# Rabi frequency from electrical g-matrix modulation

**Result.** A spin doublet in a static magnetic field $\mathbf B$ has the Hamiltonian

$$H=\frac{\mu_B}{2}\,\boldsymbol\sigma\cdot g(V)\,\mathbf B .$$

A gate voltage $V=V_0+V_{ac}\cos\omega t$ drives it at its Larmor frequency. To leading order in $V_{ac}$ the spin-flip probability oscillates at

$$f_R=\frac{\mu_B V_{ac}}{2h}\,\frac{|(g\mathbf B)\times(g'\mathbf B)|}{|g\mathbf B|},\qquad g'=\frac{dg}{dV},$$

with $g$ and $g'$ taken at $V_0$. The part of $g'\mathbf B$ perpendicular to $g\mathbf B$ sets this frequency.

**Conventions and premises.**

- $V_{ac}$ is the peak amplitude, not the peak-to-peak swing. $f_R$ is an ordinary frequency: on resonance the flip probability is $\sin^2(\pi f_R t)$.
- The matrix $g$ acts on the column vector $\mathbf B$. It is independent of $|\mathbf B|$ and linear in $V$ over the voltage swing.
- The state stays in one Kramers doublet, with basis states $|i(V)\rangle$ chosen so that $\langle i|\partial_V j\rangle=0$. For a single gate parameter this choice is possible: if a first basis has $A_{ij}=\langle i|\partial_Vj\rangle$, the basis change $W$ with $dW/dV=-AW$ removes $A$. The moving basis then adds no term to $H$.
- Write $\mathbf b=g\mathbf B$, $\mathbf b'=g'\mathbf B$ and $\mathbf n=\mathbf b/|\mathbf b|$, with $\mathbf b\neq0$.

## Problem 1. Splitting the response to the gate

Find the Larmor frequency $f_L$ at $V_0$. Split $\mathbf b'$ into parts along and across $\mathbf b$, and say what each part does to the static spin splitting and to the quantisation axis.

### Solution

**Statement.**

$$f_L=\frac{\mu_B|\mathbf b|}{h},\qquad b'_\parallel=\frac{\mathbf b\cdot\mathbf b'}{|\mathbf b|},\qquad b'_\perp=\frac{|\mathbf b\times\mathbf b'|}{|\mathbf b|}.$$

The parallel part changes the splitting and the perpendicular part turns the axis:

$$\frac{df_L}{dV}=\frac{\mu_B}{h}b'_\parallel,\qquad \left|\frac{d\mathbf n}{dV}\right|=\frac{b'_\perp}{|\mathbf b|}.$$

**Proof.** Since $(\boldsymbol\sigma\cdot\mathbf b)^2=|\mathbf b|^2$ and $\boldsymbol\sigma\cdot\mathbf b$ has zero trace, its eigenvalues are $\pm|\mathbf b|$. The energies are $\pm\mu_B|\mathbf b|/2$, which gives $f_L$.

The projection of $\mathbf b'$ on $\mathbf n$ is $b'_\parallel$. The remainder has the squared length

$$|\mathbf b'|^2-\frac{(\mathbf b\cdot\mathbf b')^2}{|\mathbf b|^2}=\frac{|\mathbf b\times\mathbf b'|^2}{|\mathbf b|^2}$$

by Lagrange's identity. Differentiating $|\mathbf b|^2=\mathbf b\cdot\mathbf b$ gives $d|\mathbf b|/dV=b'_\parallel$. Differentiating $\mathbf n=\mathbf b/|\mathbf b|$ then gives

$$\frac{d\mathbf n}{dV}=\frac{\mathbf b'-b'_\parallel\mathbf n}{|\mathbf b|},$$

whose length is $b'_\perp/|\mathbf b|$. ∎

A constant rotation $Q$ of the Pauli axes replaces $g$ and $g'$ by $Qg$ and $Qg'$. It rotates $\mathbf b$ and $\mathbf b'$ together, so $f_L$, $b'_\parallel$, $b'_\perp$, $df_L/dV$ and $|d\mathbf n/dV|$ keep their values.

## Problem 2. Parallel modulation alone

Let $b'_\perp=0$. Find the flip probability of a spin that starts in an eigenstate of $\boldsymbol\sigma\cdot\mathbf n$.

### Solution

**Statement.** The flip probability is zero for every drive amplitude and frequency. The drive modulates the phase between the two eigenstates.

**Proof.** With $\sigma_n=\boldsymbol\sigma\cdot\mathbf n$ the Hamiltonian is

$$H(t)=\frac{\mu_B}{2}\left(|\mathbf b|+V_{ac}b'_\parallel\cos\omega t\right)\sigma_n .$$

It commutes with $\sigma_n$ at all times, so $\sigma_n$ is conserved. Define $\omega_L=2\pi f_L$ and $\omega_\parallel=\mu_BV_{ac}b'_\parallel/\hbar$. Integration gives the evolution operator $\exp(-i\varphi\sigma_n/2)$ with

$$\varphi(t)=\omega_Lt+\frac{\omega_\parallel}{\omega}\sin\omega t .$$

This operator is diagonal in the eigenstates of $\sigma_n$. ∎

One case is a gate that scales the whole matrix, $g'=\lambda g$. Then $\mathbf b'=\lambda\mathbf b$ for every field direction, and no direction permits a flip.

## Problem 3. Perpendicular modulation alone

Let $b'_\parallel=0$ and $\omega=\omega_L$. Derive the Rabi frequency to leading order in $V_{ac}$.

### Solution

**Statement.**

$$f_R=\frac{\mu_BV_{ac}b'_\perp}{2h}=\frac12 f_LV_{ac}\left|\frac{d\mathbf n}{dV}\right| .$$

**Proof.** Let $\mathbf m$ be the unit vector along the perpendicular part of $\mathbf b'$, and let $\mathbf l=\mathbf n\times\mathbf m$. The triple $(\mathbf m,\mathbf l,\mathbf n)$ is right-handed, so $\sigma_m,\sigma_l,\sigma_n$ obey the algebra of $\sigma_x,\sigma_y,\sigma_z$. With $\omega_\perp=\mu_BV_{ac}b'_\perp/\hbar$,

$$H=\frac{\hbar\omega_L}{2}\sigma_n+\frac{\hbar\omega_\perp}{2}\cos\omega t\;\sigma_m .$$

Pass to the interaction picture with $U=\exp(-i\omega t\,\sigma_n/2)$. From

$$U^\dagger\sigma_mU=\sigma_m\cos\omega t-\sigma_l\sin\omega t$$

the remaining Hamiltonian is

$$H_I=\frac{\hbar\omega_\perp}{4}\left[\sigma_m+\sigma_m\cos2\omega t-\sigma_l\sin2\omega t\right].$$

The averaging theorem for periodic linear equations applies when $\omega_\perp\ll\omega$. It replaces $H_I$ by its mean over one period, with an error of order $\omega_\perp/\omega$ in the state over times of order $1/\omega_\perp$. The mean is

$$\bar H_I=\frac{\hbar\Omega}{2}\sigma_m,\qquad \Omega=\frac{\omega_\perp}{2}.$$

The factor 1/2 arises because a linear oscillation is the sum of two counter-rotating ones of half the amplitude, and one of them is stationary in the rotating frame.

The evolution under $\bar H_I$ is

$$e^{-i\Omega t\sigma_m/2}=\cos\frac{\Omega t}{2}-i\sigma_m\sin\frac{\Omega t}{2}.$$

Its off-diagonal element gives the flip probability $\sin^2(\Omega t/2)=\sin^2(\pi f_Rt)$ with $f_R=\Omega/2\pi$. Because $U$ is diagonal in the eigenstates of $\sigma_n$, this is also the probability in the original frame. The second form of the statement follows from Problem 1. ∎

## Problem 4. Both parts together

Keep both $b'_\parallel$ and $b'_\perp$, with $\omega=\omega_L$. Show that the parallel part leaves the leading-order Rabi frequency unchanged, and find how it enters the averaged Hamiltonian.

### Solution

**Statement.** With $z=\omega_\parallel/\omega=V_{ac}\,\mathbf b\cdot\mathbf b'/|\mathbf b|^2$, averaging to first order in $\omega_\perp$ gives

$$f_R=\frac{\mu_BV_{ac}b'_\perp}{2h}\,\frac{2J_1(z)}{z},\qquad \frac{2J_1(z)}{z}=1-\frac{z^2}{8}+\dots$$

As $V_{ac}\to0$ the Bessel factor tends to 1, and $b'_\perp=|\mathbf b\times\mathbf b'|/|\mathbf b|$ turns this into the result stated at the head of the entry.

**Proof.** Use the evolution of Problem 2 as the interaction picture, $U=\exp(-i\varphi\sigma_n/2)$ with $\varphi=\tau+z\sin\tau$ and $\tau=\omega t$. It removes the static term and the parallel modulation exactly. What remains is

$$H_I=\frac{\hbar\omega_\perp}{2}\cos\tau\left(\sigma_m\cos\varphi-\sigma_l\sin\varphi\right).$$

The $\sigma_l$ term is odd in $\tau$ and averages to zero. For the $\sigma_m$ term,

$$\langle\cos\tau\cos\varphi\rangle=\tfrac12\langle\cos(2\tau+z\sin\tau)\rangle+\tfrac12\langle\cos(z\sin\tau)\rangle=\tfrac12\left[J_2(z)+J_0(z)\right]=\frac{J_1(z)}{z}.$$

The second step is Bessel's integral and the third is the recurrence relation for $J_n$. Hence $\Omega=\omega_\perp J_1(z)/z$. The series $J_1(z)=z/2-z^3/16+\dots$ gives the expansion. ∎

Since $z$ is proportional to $V_{ac}$, the parallel part enters this averaged frequency through a relative change of second order in $V_{ac}$.

## Problem 5. Diagonal matrices and a tilted field

Let $z$ now denote the growth axis of a planar dot. Take $g=\mathrm{diag}(g_x,g_y,g_z)$ with $g_x,g_z>0$ and $g'=\mathrm{diag}(g_x',g_y',g_z')$. The field lies in the $x$–$z$ plane at an angle $\theta$ from $z$, with $0\le\theta\le\pi/2$. Find $f_R(\theta)$ and its maximum, first at fixed $B=|\mathbf B|$ and then at fixed Larmor frequency.

### Solution

**Statement.** With $D=g_zg_x'-g_xg_z'$,

$$f_R(\theta)=\frac{\mu_BV_{ac}B}{2h}\,\frac{|D|\sin\theta\cos\theta}{\sqrt{g_x^2\sin^2\theta+g_z^2\cos^2\theta}} .$$

For $D\ne0$ and fixed $B$ the maximum lies at $\tan\theta_*=\sqrt{g_z/g_x}$, where

$$f_R^{*}=\frac{\mu_BV_{ac}B}{2h}\,\frac{|D|}{g_x+g_z},\qquad f_L^{*}=\frac{\mu_BB}{h}\sqrt{g_xg_z}.$$

At fixed $f_L$ the maximum lies at $\tan\theta=g_z/g_x$ and equals

$$f_R=\frac{f_LV_{ac}}{4}\left|\frac{g_x'}{g_x}-\frac{g_z'}{g_z}\right| .$$

**Proof.** The vectors are $\mathbf b=B(g_x\sin\theta,0,g_z\cos\theta)$ and $\mathbf b'=B(g_x'\sin\theta,0,g_z'\cos\theta)$. Their cross product points along $y$ with the component

$$b_zb'_x-b_xb'_z=B^2D\sin\theta\cos\theta ,$$

which gives $f_R(\theta)$. The elements $g_y$ and $g_y'$ do not enter, because the field has no $y$ component.

For the maximum at fixed $B$, put $t=\tan\theta$ and consider the inverse square of the angular factor:

$$\frac{g_x^2\sin^2\theta+g_z^2\cos^2\theta}{\sin^2\theta\cos^2\theta}=\frac{(1+t^2)(g_x^2t^2+g_z^2)}{t^2}=\left(g_xt-\frac{g_z}{t}\right)^2+(g_x+g_z)^2 .$$

It is smallest when $t^2=g_z/g_x$. There $\sin^2\theta=g_z/(g_x+g_z)$ and $\cos^2\theta=g_x/(g_x+g_z)$, so $|\mathbf b|^2=B^2g_xg_z$.

For fixed $f_L$, write $\mathbf b=|\mathbf b|(\sin\chi,0,\cos\chi)$. Then

$$b'_\perp=|\mathbf b|\left|\frac{g_x'}{g_x}-\frac{g_z'}{g_z}\right|\sin\chi\cos\chi .$$

Insert $\mu_B|\mathbf b|/h=f_L$ and $\sin\chi\cos\chi=\tfrac12\sin2\chi$. The maximum is at $\tan\chi=1$, and $\tan\chi=(g_x/g_z)\tan\theta$ gives the field angle. ∎

## Problem 6. A shear element of the modulation

Add to the $g'$ of Problem 5 the off-diagonal element $g'_{zx}=k$, by which a field along $x$ acts on $\sigma_z$. Find $f_R(\theta)$ and its value for a field in the plane of the dot, along $x$.

### Solution

**Statement.**

$$f_R(\theta)=\frac{\mu_BV_{ac}B}{2h}\,\frac{\sin\theta\,|D\cos\theta-g_xk\sin\theta|}{\sqrt{g_x^2\sin^2\theta+g_z^2\cos^2\theta}},\qquad f_R(\pi/2)=\frac{\mu_BV_{ac}B|k|}{2h}.$$

**Proof.** The new element changes $b'_z$ to $B(g_z'\cos\theta+k\sin\theta)$ and leaves $b'_x$ as it was. The $y$ component of the cross product becomes

$$b_zb'_x-b_xb'_z=B^2\sin\theta\,(D\cos\theta-g_xk\sin\theta).$$

Division by $|\mathbf b|$ gives the first formula. At $\theta=\pi/2$ the numerator is $g_x|k|$ and the denominator $g_x$, so $g_x$ cancels. ∎

With a field along $x$, the diagonal elements of $g'$ therefore give no flips, while the shear element acts at full strength. The relative sign of $D$ and $k$ decides whether the two mechanisms add or subtract in a tilted field.

## Problem 7. Heavy hole in a planar Ge/SiGe dot

Model the lowest hole doublet of a planar Ge/SiGe dot by the matrices of Problems 5 and 6. The assumed parameters are $g_x=0.3$, $g_z=12$, $g_x'=2$ V$^{-1}$, $g_z'=10$ V$^{-1}$ and, where shear is included, $k=1$ V$^{-1}$. The field is $B=0.1$ T and the drive amplitude at the gate is $V_{ac}=1$ mV.

(a) Find the best field angle at this $B$ without shear, the Rabi frequency and the time of a complete flip.
(b) Compare the field directions $z$, $\theta_*$ and $x$, with and without shear.
(c) Keep the Larmor frequency of (a), omit shear, and find the field that gives the fastest drive.
(d) Show what happens if the doublet consists purely of $J_z=\pm3/2$ states and the Zeeman coupling is proportional to $\mathbf J\cdot\mathbf B$.

### Solution

**Statement.** Without shear, the best direction at fixed $B$ lies 8.98° out of the dot plane and gives $f_R=1.19$ MHz. All frequencies below are those of the model with its assumed parameters.

**(a)** From Problem 5, $\theta_*=\arctan\sqrt{g_z/g_x}=81.0$°. The Larmor frequency there is 2.66 GHz, and the drive must be tuned to it. The perpendicular and parallel responses are

$$\frac{b'_\perp}{B}=1.71\ \mathrm{V^{-1}},\qquad \frac{b'_\parallel}{B}=1.85\ \mathrm{V^{-1}} .$$

The first gives

$$f_R=\frac{\mu_BV_{ac}B}{2h}\,\frac{b'_\perp}{B}=1.19\ \mathrm{MHz},$$

and a complete flip takes $1/(2f_R)=418$ ns. The parallel response is the larger of the two. It shifts the Larmor frequency by 2.59 MHz per mV of static gate voltage. Through the Bessel factor of Problem 4 it lowers $f_R$ by the fraction $z^2/8=1.2 \times 10^{-7}$.

**(b)** Problems 5 and 6 give:

| Field direction | $f_L$ (GHz) | $f_R$ without shear (MHz) | $f_R$ with shear (MHz) |
|---|---|---|---|
| along $z$ | 16.8 | 0 | 0 |
| at $\theta_*$ | 2.66 | 1.19 | 1.09 |
| along $x$ | 0.420 | 0 | 0.700 |

Here $D$ and $k$ are both positive, so the shear element reduces the drive at $\theta_*$. Along $x$ it provides the whole drive.

**(c)** The optimum at fixed $f_L$ has $g_xB_x=g_zB_z=|\mathbf b|/\sqrt2$, with $|\mathbf b|=B\sqrt{g_xg_z}$ carried over from (a). The required field magnitude is

$$B_c=B\sqrt{\frac{g_xg_z}{2}}\sqrt{\frac1{g_x^2}+\frac1{g_z^2}}=0.447\ \mathrm T .$$

It points 1.43° out of the plane. The Rabi frequency is

$$f_R=\frac{f_LV_{ac}}4\left|\frac{g_x'}{g_x}-\frac{g_z'}{g_z}\right|=3.87\ \mathrm{MHz},$$

which is 3.24 times the value in (a). The gain at unchanged Larmor frequency is paid for with a field 4.47 times as large.

At fixed Larmor frequency the Rabi frequency peaks higher and closer to the dot plane than at fixed field magnitude. The plot shows $f_R$ without shear at $V_{ac}=1$ mV against the field angle out of the plane, once with $B=0.1$ T and once with $B$ adjusted at each angle to hold $f_L=2.66$ GHz. The curves cross at $\theta_*$, the maximum of the fixed-$B$ curve, where both conditions give the same field.

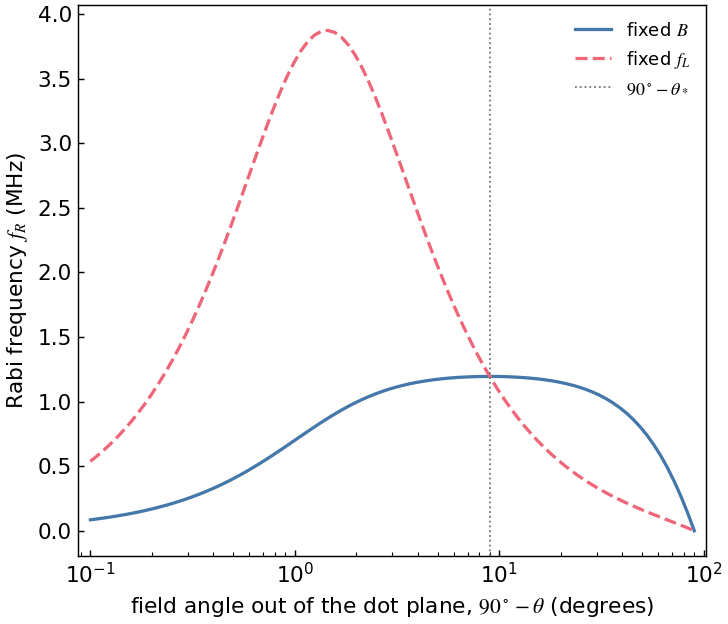

**(d)** The operators $J_x$ and $J_y$ change $J_z$ by $\pm1$. The two states of the doublet differ by 3, so every matrix element of $J_x$ and $J_y$ within the doublet vanishes. What remains is $J_z$, and $g$ has the single element $g_z$ at every gate voltage. Both $g\mathbf B$ and $g'\mathbf B$ then lie along $z$, their cross product is zero, and Problem 2 excludes flips. In this coupling model, g-matrix driving requires admixtures of other $J_z$ states to the heavy-hole doublet. ∎